## How steep must the temperature gradient be for a felt to fill from the inside out?

> I am depositing pyrolytic carbon from propane in a carbon felt. Induction heats the felt so that its interior is hotter than the face where the gas enters. Propane is used up on its way in, which favours growth at the face. The hotter interior reacts faster, which favours growth inside. I model the felt as parallel pores, each with a cold open mouth and a hot closed end. What temperature difference makes the closed end grow faster than the mouth? I would like to see it derived in two unrelated ways, so that I can tell which assumptions matter.

## Short answer

Let $\Delta T>0$ be the temperature of the closed end minus that of the mouth, $\bar T$ the mean of these two temperatures, $E$ the activation energy of the deposition reaction and $R$ the gas constant. For weak depletion, a small relative change of the rate constant along the pore, and $E\gg R\bar T$, the closed end grows faster than the mouth if

$$\boxed{\frac{E\,\Delta T}{R\bar T^2}>\frac{\phi^2}{2}},\qquad \phi^2=\frac{2\bar k L^2}{r D}.$$

Here $\phi$ is the Thiele modulus at $\bar T$, $L$ the pore length, $r$ its radius, $D$ the diffusivity of propane and $\bar k$ the surface rate constant at $\bar T$.

This condition compares the two ends. For growth that gets faster at every step inward from the mouth, the left side must exceed $\phi^2$, which is twice as much. Both conditions are derived below.

## The model and its symbols

Take a straight cylindrical pore with $x=0$ at the mouth and $x=L$ at the closed end, and write $\xi=x/L$. If a felt slab is heated and fed symmetrically from both faces, its mid-plane plays the part of the closed end, because no net flux crosses it.

Propane is dilute in nitrogen at uniform pressure. It is consumed at the side wall by the lumped reaction

$$\mathrm{C_3H_8\to 3\,C+4\,H_2},$$

taken as first order, with molar rate $kC$ per wall area. Gas-phase reactions, thermal diffusion, net flow and consumption on the end wall are left out of the model. The concentration $C$ is uniform across each section of the pore, and it is steady at the given radius. At the mouth, $C=C_0$.

Each mole of propane consumed leaves the same volume of carbon everywhere, so the thickness growth rate $G$ is proportional to $kC$. With $u=C/C_0$,

$$\frac{G(L)}{G(0)}=\frac{k(L)}{k(0)}\,u(L).$$

**The rate constant.** Let the temperature be linear, $T=\bar T+\Delta T(\xi-\tfrac12)$, and let $k$ follow the Arrhenius law. Define

$$\gamma=\frac{E\,\Delta T}{R\bar T^2},\qquad \theta=\frac{\Delta T}{\bar T}=\gamma\,\frac{R\bar T}{E}.$$

The two end temperatures are $\bar T(1\pm\theta/2)$, so

$$\ln\frac{k(L)}{k(0)}=\frac{E}{R}\left(\frac1{T(0)}-\frac1{T(L)}\right)=\frac{\gamma}{1-\theta^2/4}.$$

Now let $E/(R\bar T)$ become large at fixed $\gamma$. Then $\theta\to0$, and along the whole pore

$$k=\bar k\,\kappa(\xi),\qquad \kappa(\xi)=e^{\gamma(\xi-1/2)}.$$

In the same limit the total gas concentration, which varies as $1/T$, becomes uniform. So does a diffusivity that varies as a fixed power of $T$. This is what the large activation energy does for the result: the rate constant keeps its variation while the gas properties lose theirs.

Two effects remain. The factor $e^\gamma$ favours the hot end, and the factor $u(L)<1$ favours the mouth. The task is to find $u(L)$.

## Derivation 1: count the propane that must pass each section

**Step 1: the flux.** In steady state, the propane crossing the section at $x$ equals what the wall consumes deeper in. The wall area per pore volume is $2/r$, so

$$-D\frac{dC}{dx}=\int_x^L\frac{2k(x')}{r}\,C(x')\,dx'.$$

The closed end is already built in, since the right side vanishes at $x=L$.

**Step 2: the concentration drop.** Integrate from the mouth to $x$ and exchange the order of the two integrations. A wall element at $x'$ draws its propane through every section between the mouth and $x'$. Of this path, the length $\min(x,x')$ lies between the mouth and $x$. In scaled form, with $\eta=x'/L$,

$$1-u(\xi)=\phi^2\int_0^1\min(\xi,\eta)\,\kappa(\eta)\,u(\eta)\,d\eta .$$

**Step 3: bounds at the closed end.** Concentrations are not negative, so the right side is not negative and $u\le1$. At $\xi=1$ the minimum is $\eta$. With

$$M=\int_0^1\eta\,\kappa(\eta)\,d\eta$$

this gives $1-u(1)\le\phi^2M$. The right side of Step 2 does not decrease with $\xi$, so $u$ has its lowest value at the closed end, and $u\ge1-\phi^2M$ throughout. Putting this lower bound back into the integral gives

$$\phi^2M(1-\phi^2M)\le 1-u(1)\le\phi^2M .$$

The depletion at the closed end is therefore $\phi^2M$, up to a term of order $\phi^4$.

**Step 4: the integral.** To first order in $\gamma$,

$$M=\int_0^1\eta\left[1+\gamma\left(\eta-\tfrac12\right)\right]d\eta=\frac12+\frac{\gamma}{12}.$$

The leading term is the mean distance, in units of $L$, from the mouth to a point of the wall.

**Step 5: compare the ends.** Taking the logarithm of the growth ratio,

$$\ln\frac{G(L)}{G(0)}=\gamma+\ln u(1)=\gamma-\frac{\phi^2}{2}+\text{terms in }\gamma\phi^2,\ \phi^4,\ldots$$

To order the terms properly, set $\gamma=g\phi^2$ with $g$ fixed and let $\phi\to0$. Then

$$\frac1{\phi^2}\ln\frac{G(L)}{G(0)}\to g-\frac12 .$$

For sufficiently small $\phi$, the closed end wins if $g>\tfrac12$ and the mouth wins if $g<\tfrac12$. This is the boxed criterion.

**The next term.** The same integral shows which way the threshold shifts when $\phi$ is small but finite. To first order, Step 2 with $\kappa=1$ and $u=1$ on the right gives

$$u(\eta)=1-\phi^2\left(\eta-\frac{\eta^2}{2}\right).$$

Insert this on the right at $\xi=1$. Since $\int_0^1\eta(\eta-\eta^2/2)\,d\eta=5/24$,

$$u(1)=1-\phi^2\left(\frac12+\frac{\gamma}{12}\right)+\frac{5\phi^4}{24}+\ldots$$

and hence

$$\ln u(1)=-\frac{\phi^2}{2}-\frac{\gamma\phi^2}{12}+\frac{\phi^4}{12}+\ldots$$

Setting $\gamma+\ln u(1)=0$ and using $\gamma=\phi^2/2$ in the correction gives the threshold

$$\gamma_c=\frac{\phi^2}{2}-\frac{\phi^4}{24}+\ldots$$

The first correction is negative. Near the threshold and for small $\phi$, the boxed condition thus asks for slightly more gradient than the model needs.

## Derivation 2: follow one molecule at the hot end back to the mouth

This route solves no equation for the concentration. It asks how long a molecule found at the closed end has been in the pore, and how likely it was to survive that long.

**Step 1: a random walk.** Divide the pore into $N$ cells of width $a=L/N$. A molecule hops to each neighbouring cell at rate $w=D/a^2$. From the last cell it can hop towards the mouth but not through the closed end. Beyond the first cell lies the reservoir.

Let the walkers be independent and give each one a label, "unreacted", when it enters from the reservoir. In a cell with rate constant $k$, the label is lost at the rate

$$K=\frac{2\pi r\,k\,C}{\pi r^2\,C}=\frac{2k}{r}$$

per molecule. Walkers continue to hop after losing the label. The labelled walkers then enter, hop and disappear just as propane does, while all walkers together fill the pore uniformly at the reservoir concentration. So $u$ in a cell is the probability that a walker found there still has its label.

**Step 2: run the history backwards.** All cells have the same equilibrium occupation, and each hop has the same rate as its reverse. The probability of a path is the occupation of its starting cell, times the hop rates, times the waiting-time factors. All of these are unchanged when the path is reversed. The history of a walker, traced back to its last entry, therefore has the same statistics as a new walk from the same cell to its first exit. If $\tau$ is the duration of that walk,

$$u=\left\langle e^{-X}\right\rangle,\qquad X=\int_0^\tau K\,dt,$$

where $K$ is taken along the path and the average runs over walks from the chosen cell.

**Step 3: the mean time to the mouth.** Let $s$ be the distance of a cell's centre from the closed end. In an inner cell, $s^2$ changes at the mean rate

$$w\left[(s+a)^2+(s-a)^2-2s^2\right]=2wa^2=2D .$$

In the last cell $s=a/2$, and the one possible hop gives

$$w\left[\left(\tfrac{3a}{2}\right)^2-\left(\tfrac a2\right)^2\right]=2wa^2=2D .$$

So the mean of $s^2$ grows at the rate $2D$ wherever the walker is, until it leaves. The walk ends in the reservoir cell, at $s=L+a/2$. For a start in the last cell,

$$\langle\tau\rangle=\frac{(L+a/2)^2-(a/2)^2}{2D}=\frac{L^2}{2D}\left(1+\frac1N\right)\to\frac{L^2}{2D}\qquad(N\to\infty).$$

In the same limit, a start at distance $s_0$ from the closed end gives $\langle\tau\rangle=(L^2-s_0^2)/(2D)$.

**Step 4: the chance of survival.** The label-loss rate lies between $\bar Ke^{-\gamma/2}$ and $\bar Ke^{\gamma/2}$, where $\bar K=2\bar k/r$. Since $\bar KL^2/D=\phi^2$, a walk from the closed end has

$$\frac{\phi^2}{2}e^{-\gamma/2}\le\langle X\rangle\le\frac{\phi^2}{2}e^{\gamma/2}.$$

For $X\ge0$, the exponential satisfies $1-X\le e^{-X}\le1-X+X^2/2$. The last term needs a bound on $\langle\tau^2\rangle$. Write

$$\tau^2=2\int_0^\tau(\tau-t)\,dt .$$

Here $\tau-t$ is the time still to go. Wherever the walker is, its mean is at most $L^2/(2D)$, so

$$\langle\tau^2\rangle\le2\left(\frac{L^2}{2D}\right)^2=\frac{L^4}{2D^2}.$$

Together these give

$$1-\frac{\phi^2}{2}e^{\gamma/2}\le u(L)\le1-\frac{\phi^2}{2}e^{-\gamma/2}+\frac{\phi^4}{4}e^{\gamma}.$$

**Step 5: compare the ends.** Multiply by $k(L)/k(0)=e^\gamma$ and again set $\gamma=g\phi^2$ with $\phi\to0$. Both bounds on the growth ratio become $1+(g-\tfrac12)\phi^2$ to first order. The closed end grows faster if $g>\tfrac12$, that is, if $\gamma>\phi^2/2$.

**Larger gradients.** The lower bound on $u(L)$ did not need $\gamma$ to be small. Within the model it ensures $G(L)>G(0)$ whenever

$$\frac{\phi^2}{2}<e^{-\gamma/2}\left(1-e^{-\gamma}\right).$$

This is a sufficient condition. For small $\gamma$ its right side reduces to $\gamma$, and the boxed criterion returns.

## Faster at the end is not yet inside-out

Both routes also give the concentration at any depth. In the first it is the expression for $u(\eta)$ found above. In the second, put $s_0=L-x$ into the mean time. Either way, to first order in $\gamma$ and $\phi^2$,

$$\ln\frac{G(\xi)}{G(0)}=\gamma\xi-\phi^2\left(\xi-\frac{\xi^2}{2}\right).$$

The slope is $\gamma-\phi^2(1-\xi)$, and its lowest value, at the mouth, is $\gamma-\phi^2$. At this order there are three cases:

- **$\gamma<\phi^2/2$:** the mouth grows faster than the closed end.
- **$\phi^2/2<\gamma<\phi^2$:** the closed end grows faster than the mouth, but the slowest growth is inside the pore, at $\xi=1-\gamma/\phi^2$.
- **$\gamma>\phi^2$:** the growth rate rises all the way from the mouth to the closed end.

In the middle case the mouth narrows faster than the stretch just behind it. Making the mouth the slowest place requires

$$\Delta T>\frac{R\bar T^2\phi^2}{E}=\frac{2R\bar T^2\,\bar k L^2}{E\,r\,D}.$$

At fixed $\bar T$, $E$, $\bar k$ and $D$, a pore twice as long needs four times the temperature difference, and a pore of half the radius needs twice as much.

## Numbers for a model felt

Take a mean temperature of 1250 K and pores of length 5 mm. The remaining parameters are assumed: $r=$ 20 µm, $D=$ 1 cm²/s, $\bar k=$ 0.01 mm/s and $E=$ 200 kJ/mol. The results belong to this model, not to a particular felt.

The Thiele modulus is $\phi=$ 0.500, so $\phi^2/2=$ 0.125, and $E/(R\bar T)=$ 19.2. The closed end overtakes the mouth at

$$\Delta T=\frac{R\bar T^2\phi^2}{2E},$$

which is 8.12 K. Growth that rises all the way inward needs 16.2 K. Three chosen temperature differences show the three cases, with the first-order formulas above:

| $\Delta T$ (K) | $\gamma$ | $\ln[G(L)/G(0)]$ | Slowest growth at $x/L$ |
|---|---|---|---|
| 4 | 0.0616 | −0.0634 | 0.754 |
| 12 | 0.185 | 0.0597 | 0.261 |
| 24 | 0.369 | 0.244 | 0 (mouth) |

The second and third rows also meet the sufficient condition from Derivation 2, so their closed ends grow faster in the model even without the small-$\gamma$ expansion.

The temperature difference $\Delta T$ takes the three values of the table in the plotted first-order growth profiles, while $\bar T=$ 1250 K, $E=$ 200 kJ/mol and $\phi=$ 0.500 are held fixed. At 4 K the whole pore behind the mouth grows more slowly than the mouth, and at 12 K the curve first dips below zero and then ends above it. Only at 24 K does growth get faster all the way inward.

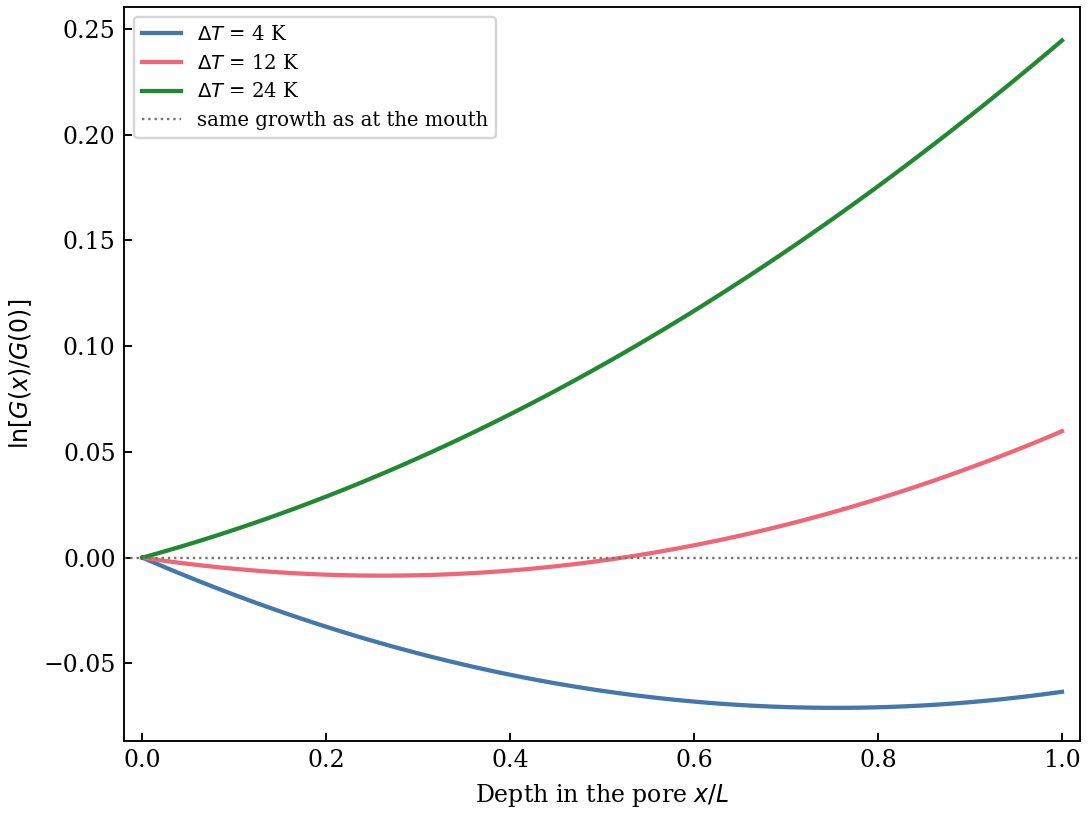

**Finite activation energy.** At uniform pressure, the gas at the hot end is less dense by the relative amount $\theta$, to first order. This lowers the propane concentration there even at equal mole fraction. A change of $D$ along the pore alters the depletion by a term of order $\theta\phi^2$, which is of second order. The end-to-end criterion becomes

$$\gamma-\theta=\gamma\left(1-\frac{R\bar T}{E}\right)>\frac{\phi^2}{2}.$$

For the model felt, this raises the first threshold from 8.12 K to 8.56 K.

## What each route assumes

**Both routes** use the same physical model: dilute propane, first-order consumption at the wall, a uniform pore radius, a fixed mouth concentration and a closed end without flux. Both take $E/(R\bar T)$ large at fixed $\gamma$, which makes $D$ and the total gas concentration uniform. For the boxed threshold, both take $\gamma$ and $\phi^2$ small and of the same order.

**Derivation 1** assumes a continuous concentration with Fick's law for the flux, and a steady balance between supply and consumption. The linear temperature profile enters through the $\gamma/12$ in $M$, and so affects the correction to the threshold. The leading term $\phi^2/2$ needs less: it suffices that $\ln(k/\bar k)$ stays within a fixed multiple of $\gamma$ along the pore.

**Derivation 2** assumes independent molecules that hop without memory, with equal rates forwards and backwards. That symmetry is what allows a history to be reversed. The temperature profile enters through the lowest and highest rate constants, so any profile with the same end temperatures that keeps $k$ between its two end values gives the same bounds. The route yields a sufficient condition at finite $\gamma$, while its bounds are too wide to fix the $\phi^4$ correction to the threshold.